# Radius dependence of vapour-liquid-solid growth: limits and scaling

**Question.** A GaAs nanowire of radius $R$ and length $L$ grows by molecular beam epitaxy under an Au-catalysed droplet. Find the growth rate $G=dL/dt$, its limits and crossovers, and the radius at which it is largest.

**Premises and notation.**

- The wire is an upright cylinder. $R$ and the droplet volume stay fixed.
- Arsenic has a fixed chemical potential, gallium supply sets the rate, and the droplet is in equilibrium with the wire top.
- The top captures $J_t$ gallium atoms per unit cross-section and time, the sidewall $J_s$ per unit sidewall area and time. With $\Omega$ the volume per GaAs pair, $V=\Omega J_t$ and $g=J_s/J_t$.
- Sidewall adatoms do not interact. They diffuse with coefficient $D$ and desorb after a mean time $\tau$, so $\lambda=\sqrt{D\tau}$. They do not incorporate on the sidewall or cross the wire base, and their profile is steady at each $L$.
- $\Delta\mu_0$ is the driving force per pair for growth of bulk GaAs. At equilibrium with bulk GaAs the return rates per unit area of sidewall and top stand in the ratio $g$, so both routes have the same $\Delta\mu_0$.
- The sidewall energy per area, $\gamma$, is isotropic.

## (a) Growth rate (5 marks)

**Driving force.** Lengthening by $dL$ adds volume $\pi R^2dL$ and sidewall area $2\pi R\,dL$, while the droplet surface is unchanged. The surface cost per pair is therefore $2\Omega\gamma/R$, and

$$\Delta\mu(R)=\Delta\mu_0-\frac{2\Omega\gamma}{R},\qquad R_{\min}=\frac{2\Omega\gamma}{\Delta\mu_0}.$$

Write $x=\Delta\mu(R)/kT$. Relative to the forward flux, the return flux from the droplet is $e^{-x}$, so direct impingement contributes $V(1-e^{-x})$.

**Sidewall supply.** The adatom density $n(z)$ obeys

$$D n''-\frac{n}{\tau}+J_s=0,\qquad n'(0)=0,\qquad n(L)=J_s\tau e^{-x}.$$

The last condition follows from the chemical potential $kT\ln n$ of non-interacting adatoms. The solution is

$$n(z)=J_s\tau\left[1-(1-e^{-x})\frac{\cosh(z/\lambda)}{\cosh(L/\lambda)}\right].$$

The current density into the droplet is $-Dn'(L)=J_s\lambda(1-e^{-x})\tanh(L/\lambda)$. Multiplying by $2\pi R\,\Omega/(\pi R^2)$ and adding the direct term gives

$$G=V\left[1+\frac{2g\lambda}{R}\tanh\frac{L}{\lambda}\right]\left(1-e^{-\Delta\mu(R)/kT}\right).\tag{1}$$

For $\Delta\mu\gg kT$ the last factor tends to 1 and the pure transport law remains. At $R=R_{\min}$ the rate is zero.

## (b) Dimensional analysis (3 marks)

The nine quantities $G,V,R,L,\lambda,\Omega\gamma,\Delta\mu_0,kT,g$ involve three independent dimensions, which leaves six groups. Equation (1) needs fewer. Define

$$R_d=2g\lambda\tanh\frac{L}{\lambda},\qquad R_K=\frac{2\Omega\gamma}{kT},\qquad s=\frac{\Delta\mu_0}{kT}.$$

Then $R_{\min}=R_K/s$, and

$$\frac{G}{V}=\left(1+\frac{R_d}{R}\right)\left(1-e^{-s+R_K/R}\right).\tag{2}$$

The scaled rate depends on three groups, $R_d/R$, $R_K/R$ and $s$. The parameters $g$, $\lambda$ and $L$ act through $R_d$ alone, and $V$ is a prefactor.

## (c) Small and large radius (4 marks)

**Near the cutoff.** Here $x=s(1-R_{\min}/R)$ is small. Put $R_K/R=s-x$ in (2) and expand to second order:

$$\frac{G}{V}\simeq\left(1+\frac{R_d}{R_{\min}}\right)x\left[1-\left(\frac12+\frac{R_d}{s(R_d+R_{\min})}\right)x\right].$$

To first order $x\simeq s(R-R_{\min})/R_{\min}$, so the rate rises linearly from zero.

**Large radius.** Expanding (2) in $1/R$ gives

$$\frac{G}{V}\simeq(1-e^{-s})\left[1+\frac{R_d-R_c}{R}\right],\qquad R_c=\frac{R_K}{e^s-1}.\tag{3}$$

Sidewall supply raises the rate of a thick wire and capillarity lowers it. Their first corrections cancel when $R_d=R_c$.

**Intermediate window.** If $R_K$ and $R_c$ are both much smaller than $R$, and $R\ll R_d$, then

$$\frac{G}{V}\simeq(1-e^{-s})\frac{R_d}{R}\left[1+\frac{R}{R_d}-\frac{R_c}{R}\right].$$

The leading law is $G\propto1/R$. Its two first corrections cancel at $R_x=\sqrt{R_dR_c}$. The two supply routes contribute equally at $R=R_d$.

## (d) The maximum (5 marks)

Let $q=R_K/R$ and $\varepsilon=R_K/R_d$. Differentiating (2) gives

$$\frac{d(G/V)}{dq}=\frac{e^{q-s}}{\varepsilon}\left(e^{s-q}-1-\varepsilon-q\right),\qquad
\frac{d^2(G/V)}{dq^2}=-\frac{e^{q-s}}{\varepsilon}(2+\varepsilon+q)<0.$$

The rate is concave in $q$, so it has at most one maximum. At $q=s$, the cutoff, the slope is negative. An interior maximum therefore exists if and only if the slope at $q=0$ is positive:

$$e^s-1>\varepsilon\quad\Longleftrightarrow\quad R_d>R_c.\tag{4}$$

Otherwise $G$ increases with $R$ throughout $R>R_{\min}$.

Let $y=s-q$ at the maximum, which is the remaining driving force in units of $kT$. The zero-slope condition becomes

$$e^y+y=1+s+\varepsilon\equiv C,\qquad y=C-W(e^C),\tag{5}$$

with $W$ the principal Lambert function. Hence

$$R^*=\frac{R_K}{s-y},\qquad \frac{G^*}{V}=\frac{(e^y-1)(1-e^{-y})}{\varepsilon}=\frac{4R_d}{R_K}\sinh^2\frac y2.\tag{6}$$

The second result uses $1+q/\varepsilon=(e^y-1)/\varepsilon$, which follows from the zero-slope condition.

## (e) Regimes of the other parameters (6 marks)

**Rate at fixed radius.** The expansions $\tanh u\simeq u-u^3/3$ for small $u$ and $\tanh u\simeq1-2e^{-2u}$ for large $u$ give the first two rows. The others follow from (2), with $f=1-e^{-x}$.

| Parameter | Small | Large | Crossover or end |
|---|---|---|---|
| $L$ | $R_d\simeq2gL[1-L^2/(3\lambda^2)]$ | $R_d\simeq2g\lambda(1-2e^{-2L/\lambda})$ | $L=\lambda$ |
| $\lambda$ | $R_d\simeq2g\lambda(1-2e^{-2L/\lambda})$ | $R_d\simeq2gL[1-L^2/(3\lambda^2)]$ | $\lambda=L$ |
| $g$ | $G=Vf(1+R_d/R)$, leading term $Vf$ | $G=Vf(R_d/R)(1+R/R_d)$, leading term $VfR_d/R$ | $R_d=R$ |
| $\gamma$ | $f\simeq(1-e^{-s})(1-R_c/R)$ | $f\simeq x-x^2/2$ as $x\to0$ | growth ends at $\gamma=R\Delta\mu_0/(2\Omega)$ |
| $\Delta\mu_0$ | $f\simeq x-x^2/2$ as $x\to0$ | $f=1-e^{-x}$, leading term 1 | $\Delta\mu_0=kT(1+R_K/R)$ |

The crossovers are the points where the leading terms are equal. If $T$ varies with $\Delta\mu_0$ and all other parameters fixed, the crossover of $f$ lies at $kT=\Delta\mu(R)$: low $T$ gives $f\to1$ and high $T$ gives $f\simeq x$.

**Maximum at weak driving.** For small $w=s+\varepsilon$, equation (5) reads $2y+y^2/2+\dots=w$. Thus $y\simeq w/2-w^2/16$, and

$$R^*\simeq\frac{R_K}{(s-\varepsilon)/2+(s+\varepsilon)^2/16},\qquad
\frac{G^*}{V}\simeq\frac{R_d}{R_K}\frac{w^2}{4}\left(1-\frac w4\right).\tag{7}$$

If also $\varepsilon\ll s$, then $R^*\to2R_{\min}$ and

$$G^*\to \frac{V R_d\,\Delta\mu_0^2}{8\,\Omega\gamma\,kT}.$$

In this limit $g$, $\lambda$ and $L$ set the height of the maximum but not its position.

**Maximum at strong driving.** For $s\gg1$ at fixed $\varepsilon$, equation (5) gives $y\simeq\ln s$. Therefore

$$\frac{R^*}{R_{\min}}\simeq1+\frac{\ln s}{s},\qquad \frac{G^*}{V}\simeq\frac{R_d}{R_K}\left(s-\ln s-1+\varepsilon\right).$$

The ratio $R^*/R_{\min}$ tends to 1. For $\varepsilon\ll s$, the weak and strong leading terms for the peak rate, $s^2/4$ and $s$, meet at $s=4$.

**Maximum for short and long wires.** At fixed $s$, $dy/d\varepsilon=1/(1+e^y)>0$, so $R^*$ decreases as the wire lengthens and $R_d$ grows. Condition (4) is first met at

$$L_c=\lambda\,\mathrm{artanh}\frac{R_c}{2g\lambda},\qquad R_c<2g\lambda.$$

Just above $L_c$, linearising the zero-slope condition in $q$ gives

$$R^*\simeq R_K\frac{e^s+1}{e^s-1-\varepsilon},$$

which diverges at $L_c$. In the opposite limit, $\varepsilon\to0$, let $y_0$ solve $e^{y_0}+y_0=1+s$ and put $q_0=s-y_0$. Then

$$R^*\simeq\frac{R_K}{q_0}\left[1+\frac{\varepsilon}{q_0(1+e^{y_0})}\right].$$

## (f) Numbers for a model nanowire (4 marks)

The conditions are $T=$ 850 K, $L=$ 2000 nm and $V=$ 0.2 nm/s. The assumed model parameters are $\Omega=$ 0.045 nm³, $\gamma=$ 0.6 J/m², $\Delta\mu_0=$ 50 meV, $\lambda=$ 1000 nm and $g=$ 0.2. The results below belong to this model.

The energy ratio is $s=$ 0.683, and $\varepsilon=$ 0.0119. The lengths are:

| Quantity | Value (nm) |
|---|---|
| Cutoff $R_{\min}$ | 6.74 |
| Capillary radius $R_K$ | 4.60 |
| Threshold $R_c$ | 4.70 |
| Supply crossover $R_d$ | 386 |
| Shortest length with a maximum, $L_c$ | 11.8 |

Since $R_d>R_c$, a maximum exists. Equation (5) gives $y=$ 0.319, and (6) then gives $R^*=$ 12.7 nm. The weak-driving formula (7) gives 12.6 nm.

| Radius | Value (nm) | $G$ (nm/s) |
|---|---|---|
| $R^*$ | 12.7 | 1.72 |
| $R_x$ | 42.6 | 0.879 |
| $R_d$ | 386 | 0.195 |
| $R\to\infty$ | – | 0.0989 |

At $R_x$ the rate is 0.981 times the pure law $V(1-e^{-s})R_d/R$. The peak rate is 17.4 times the thick-wire limit.

The plot below shows $G$ against $R$ from just above the cutoff, for $T=$ 850 K, $L=$ 2000 nm and the other model parameters held fixed, together with the pure $1/R$ law and the thick-wire limit. The full rate peaks at $R^*$, crosses the $1/R$ law near $R_x$ and levels off towards the thick-wire limit beyond $R_d$, where the two limiting laws meet.

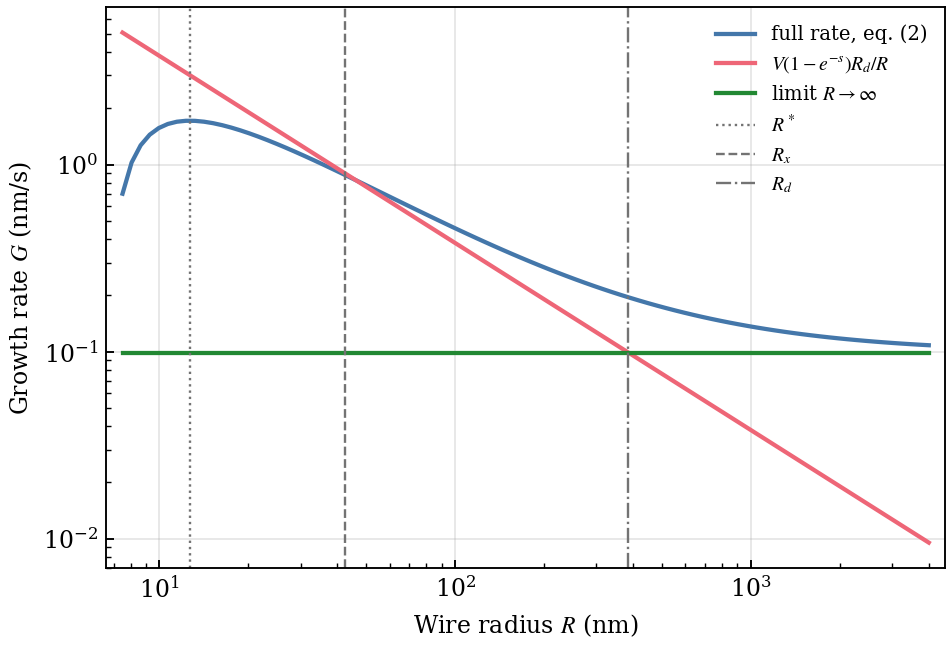

**Final answer.** Equation (1) gives the rate. Growth requires $R>R_{\min}$, and a maximum at finite radius requires $R_d>R_c$. For the model wire it lies at 1.88 $R_{\min}$.